## Decomposition temperature and width in a hot-zone flow test

A precursor diluted in a carrier gas passes through a heated tube, and the fraction that decomposes is recorded as the tube temperature is varied. The resulting curve is characterised by the temperature $T_{50}$ of half conversion and by the width $\Delta T=T_{90}-T_{10}$ between 10 and 90 percent conversion. Both follow from the rate constant and the residence time.

### Premises and conventions

1. The hot zone is a tube of cross-section $S$, length $\ell$ and volume $V=S\ell$. Its temperature $T$ and pressure $p$ are uniform, and no reaction takes place outside it.
2. The flow is steady plug flow: velocity and composition are uniform over each cross-section, and axial diffusion is left out.
3. The gas is ideal. The precursor is so dilute that the total molar flow $\dot N$ is taken as constant along the tube.
4. The precursor is lost irreversibly at the rate $kc$ per unit volume, where $c$ is its molar concentration.
5. The rate constant is $k(T)=A\,e^{-E/(RT)}$, with $A>0$ and $E>0$ independent of temperature. $E$ is a molar energy and $R$ is the gas constant.
6. The residence time $\tau$ in the hot zone has the same value at every temperature of the test.

The conversion $X$ is the fraction of the entering precursor molecules that have decomposed at the exit. It counts the loss of the parent molecule, whatever the fragments do afterwards.

### What a fixed residence time requires

The ideal gas law gives the volume flow in the hot zone as $\dot N RT/p$. By premises 1 and 3 it is the same at every position, so the velocity $v=\dot N RT/(pS)$ is constant along the tube. The residence time is therefore

$$
\tau=\frac{\ell}{v}=\frac{pV}{\dot N RT}.
$$

At fixed pressure and volume, premise 6 requires $\dot N\propto 1/T$: the molar flow is reduced as the tube is made hotter. The time $\tau$ is calculated with the gas volume at the hot-zone temperature.

### Conversion in the hot zone

Consider a slice of the tube between $z$ and $z+dz$. In the steady state, the precursor flow entering minus the flow leaving equals the loss by reaction:

$$
vSc(z)-vSc(z+dz)=k\,c(z)\,S\,dz .
$$

Dividing by $S\,dz$ and letting $dz\to0$ gives

$$
v\frac{dc}{dz}=-kc .
$$

Because $T$ is uniform, $k$ does not depend on $z$. Separating the variables and integrating from the entrance, where $c=c_0$, to the exit, where $c=c_\ell$, gives

$$
\int_{c_\ell}^{c_0}\frac{dc}{c}=\frac{k}{v}\int_0^\ell dz
\quad\Longrightarrow\quad
\ln\frac{c_0}{c_\ell}=k\tau .
$$

The molar flow of precursor is $vSc$, and $vS$ is the same at both ends of the hot zone. Hence $1-X=c_\ell/c_0$, and

$$
X(T)=1-e^{-k(T)\tau}
=1-\exp\!\left[-A\tau\,e^{-E/(RT)}\right].
$$

Its derivative at fixed $\tau$ is

$$
\frac{dX}{dT}=k\tau\,e^{-k\tau}\,\frac{E}{RT^2}>0 .
$$

The conversion thus rises strictly with temperature, and each value of $X$ that is reached belongs to one temperature.

### Temperature at a chosen conversion

Let $u_X=-\ln(1-X)$. The conversion is $X$ when $k\tau=u_X$, that is, when

$$
A\tau\,e^{-E/(RT_X)}=u_X .
$$

Taking logarithms and solving for the temperature gives

$$
T_X=\frac{E}{R\ln(A\tau/u_X)} .
$$

This is positive and finite if $A\tau>u_X$. For the three conversions needed here,

$$
u_{10}=\ln\frac{10}{9},\qquad
u_{50}=\ln2,\qquad
u_{90}=\ln10 .
$$

The largest of these is $u_{90}$, so the condition $A\tau>\ln10$ ensures that all three temperatures exist. It is assumed from here on. The half-conversion temperature is

$$
\boxed{T_{50}=\frac{E}{R\ln(A\tau/\ln2)}}
$$

It is convenient to define

$$
\lambda=\ln\frac{A\tau}{\ln2}=\frac{E}{RT_{50}} .
$$

The second equality is the boxed result rearranged. The condition $E\gg RT_{50}$ therefore means $\lambda\gg1$.

### Width of the conversion curve

Dividing the condition $k\tau=u_{90}$ at $T_{90}$ by the condition $k\tau=u_{10}$ at $T_{10}$ eliminates $A\tau$:

$$
\exp\!\left[\frac{E}{R}\left(\frac1{T_{10}}-\frac1{T_{90}}\right)\right]
=\frac{\ln10}{\ln(10/9)} .
$$

With the pure number

$$
w=\ln\frac{\ln10}{\ln(10/9)},
$$

whose value is 3.08, the logarithm of this relation is

$$
\frac1{T_{10}}-\frac1{T_{90}}=\frac{wR}{E}.
$$

The left side equals $(T_{90}-T_{10})/(T_{10}T_{90})$. Hence, without any approximation beyond the premises,

$$
\Delta T=\frac{wR\,T_{10}T_{90}}{E}.
$$

To express the product $T_{10}T_{90}$ through $T_{50}$, define

$$
a=\ln\frac{\ln2}{\ln(10/9)},\qquad
b=\ln\frac{\ln10}{\ln2},\qquad a+b=w .
$$

Their values are 1.884 for $a$ and 1.201 for $b$. Since $\ln(A\tau/u_{10})=\lambda+a$ and $\ln(A\tau/u_{90})=\lambda-b$, the two outer temperatures are

$$
T_{10}=\frac{T_{50}}{1+a/\lambda},\qquad
T_{90}=\frac{T_{50}}{1-b/\lambda}.
$$

Insertion into the width, with $E=\lambda RT_{50}$ kept in mind, yields

$$
\Delta T=\frac{wRT_{50}^2}{E}\,\frac1D,
\qquad
D=\left(1+\frac a\lambda\right)\left(1-\frac b\lambda\right).
$$

As $\lambda\to\infty$, both factors of $D$ tend to 1. The ratio of $\Delta T$ to $wRT_{50}^2/E$ then tends to 1, which gives the leading result

$$
\boxed{\Delta T\simeq \frac{wRT_{50}^2}{E},\qquad
w=\ln\frac{\ln10}{\ln(10/9)},\qquad E\gg RT_{50}}
$$

The numerical prefactor is $w$, or 3.08 to three figures.

### Error of the leading result

Let $\Delta T_0=wRT_{50}^2/E$ denote the leading result. Multiplying out $D$ gives its relative error with respect to the full width:

$$
\frac{\Delta T_0-\Delta T}{\Delta T}=D-1
=\frac{a-b}{\lambda}-\frac{ab}{\lambda^2}.
$$

Here $a>b>0$. The error is positive when $\lambda>ab/(a-b)$, a threshold of 3.31. Above this threshold the leading formula overestimates the width, by a fraction smaller than $(a-b)/\lambda$, because the second term is subtracted.

The curve is also unequal on its two sides. From the expressions for $T_{10}$ and $T_{90}$,

$$
T_{50}-T_{10}=T_{50}\frac{a}{\lambda+a},\qquad
T_{90}-T_{50}=T_{50}\frac{b}{\lambda-b}.
$$

The low-temperature side is the longer one if $a(\lambda-b)>b(\lambda+a)$. Collecting the terms in $\lambda$ turns this into $\lambda>2ab/(a-b)$, twice the threshold above.

### Consequences for the test

**Kinetic parameters from the curve.** The width relation can be solved for the activation energy:

$$
E=\frac{wR\,T_{10}T_{90}}{T_{90}-T_{10}} .
$$

The half-conversion temperature then gives the prefactor,

$$
A=\frac{\ln2}{\tau}\,e^{E/(RT_{50})}.
$$

If the leading width formula is used instead, the inferred energy is $wRT_{50}^2/\Delta T=ED$. Its relative error is $D-1$, the same as that of the leading width.

**Change of residence time.** Since $d\lambda/d\ln\tau=1$ and $T_{50}=E/(R\lambda)$,

$$
\frac{dT_{50}}{d\ln\tau}=-\frac{E}{R\lambda^2}
=-\frac{RT_{50}^2}{E}.
$$

A longer residence time lowers the half-conversion temperature. For a finite change from $\tau$ to $f\tau$, with $f>1$, the boxed formula for $T_{50}$ gives

$$
\frac1{T_{50}(f\tau)}=\frac1{T_{50}(\tau)}+\frac{R\ln f}{E}.
$$

**Fixed molar flow instead of fixed residence time.** Suppose that premise 6 is replaced by a constant $\dot N$, chosen so that the residence time equals $\tau$ at $T_{50}$. The relation $\tau\propto1/T$ at constant $\dot N$ then gives the residence time $\tau T_{50}/T$ at temperature $T$. The half-conversion temperature is unchanged, but the slope there is different. At fixed residence time, $k\tau=\ln2$ and $e^{-k\tau}=1/2$ give

$$
\left.\frac{dX}{dT}\right|_{T_{50},\,\tau}
=\frac{\ln2}{2}\,\frac{E}{RT_{50}^2}.
$$

At fixed molar flow, the logarithm of the product of rate constant and residence time has the temperature derivative $E/(RT^2)-1/T$. Therefore

$$
\left.\frac{dX}{dT}\right|_{T_{50},\,\dot N}
=\frac{\ln2}{2}\left(\frac{E}{RT_{50}^2}-\frac1{T_{50}}\right)
=\left(1-\frac1\lambda\right)
\left.\frac{dX}{dT}\right|_{T_{50},\,\tau}.
$$

For $\lambda>1$ the curve rises less steeply at its midpoint, since the hotter gas expands and spends less time in the zone.

### Numerical illustration: a model of triethylgallium in hydrogen

Consider dilute triethylgallium in H$_2$ with a residence time of 2 s. Its decomposition is represented by a model first-order reaction with an assumed prefactor $A$ of 10¹⁵ s$^{-1}$ and an assumed activation energy $E$ of 200 kJ/mol. The temperatures below are results of this model.

The logarithm that sets the midpoint is

$$
\lambda=\ln\frac{A\tau}{\ln2},
$$

with the value 35.60. The half-conversion temperature $E/(R\lambda)$ is 675.7 K. The formula for $T_X$ gives the three points of the curve:

| Conversion | Required $k\tau$ | Value of $k\tau$ | Temperature (K) |
|---|---|---|---|
| 10 percent | $\ln(10/9)$ | 0.1054 | 641.8 |
| 50 percent | $\ln2$ | 0.6931 | 675.7 |
| 90 percent | $\ln10$ | 2.303 | 699.3 |

The full width $T_{90}-T_{10}$ is 57.5 K, while the leading formula $wRT_{50}^2/E$ gives 58.5 K. The leading formula is too large by 1.7 percent, below the bound $(a-b)/\lambda$ of 1.9 percent.

The low-temperature side of the curve spans 34.0 K and the high-temperature side 23.6 K. At the midpoint the conversion rises by 1.83 percentage points per kelvin at fixed residence time.

The conversion law $X(T)=1-e^{-k(T)\tau}$ is plotted against the hot-zone temperature for the model reaction, with $\tau$ fixed at 2 s, $A$ at 10¹⁵ s$^{-1}$ and $E$ at 200 kJ/mol. The vertical lines mark $T_{10}$, $T_{50}$ and $T_{90}$. The curve rises slowly at first and closes more abruptly towards full conversion, so $T_{50}$ lies nearer to $T_{90}$ than to $T_{10}$.

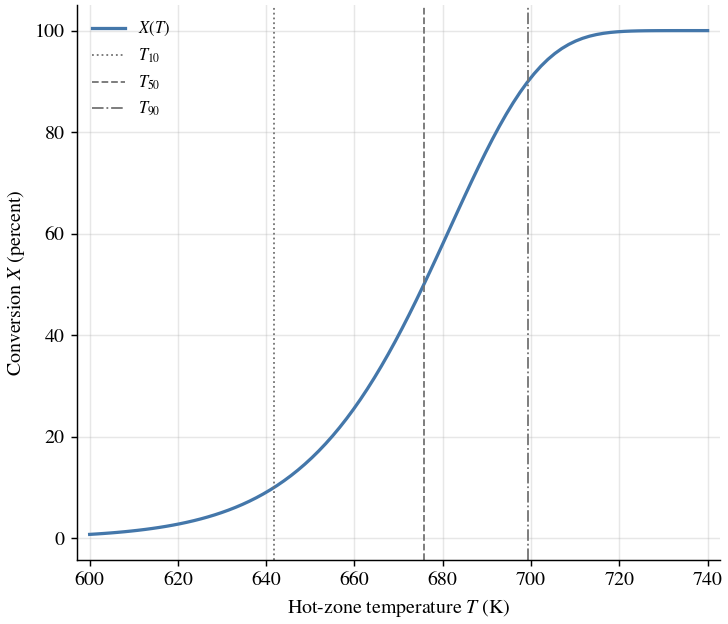

To hold the residence time at 2 s at constant pressure, the molar flow must be reduced by 8.2 percent between $T_{10}$ and $T_{90}$. Doubling the residence time would move the half-conversion temperature down to 662.8 K.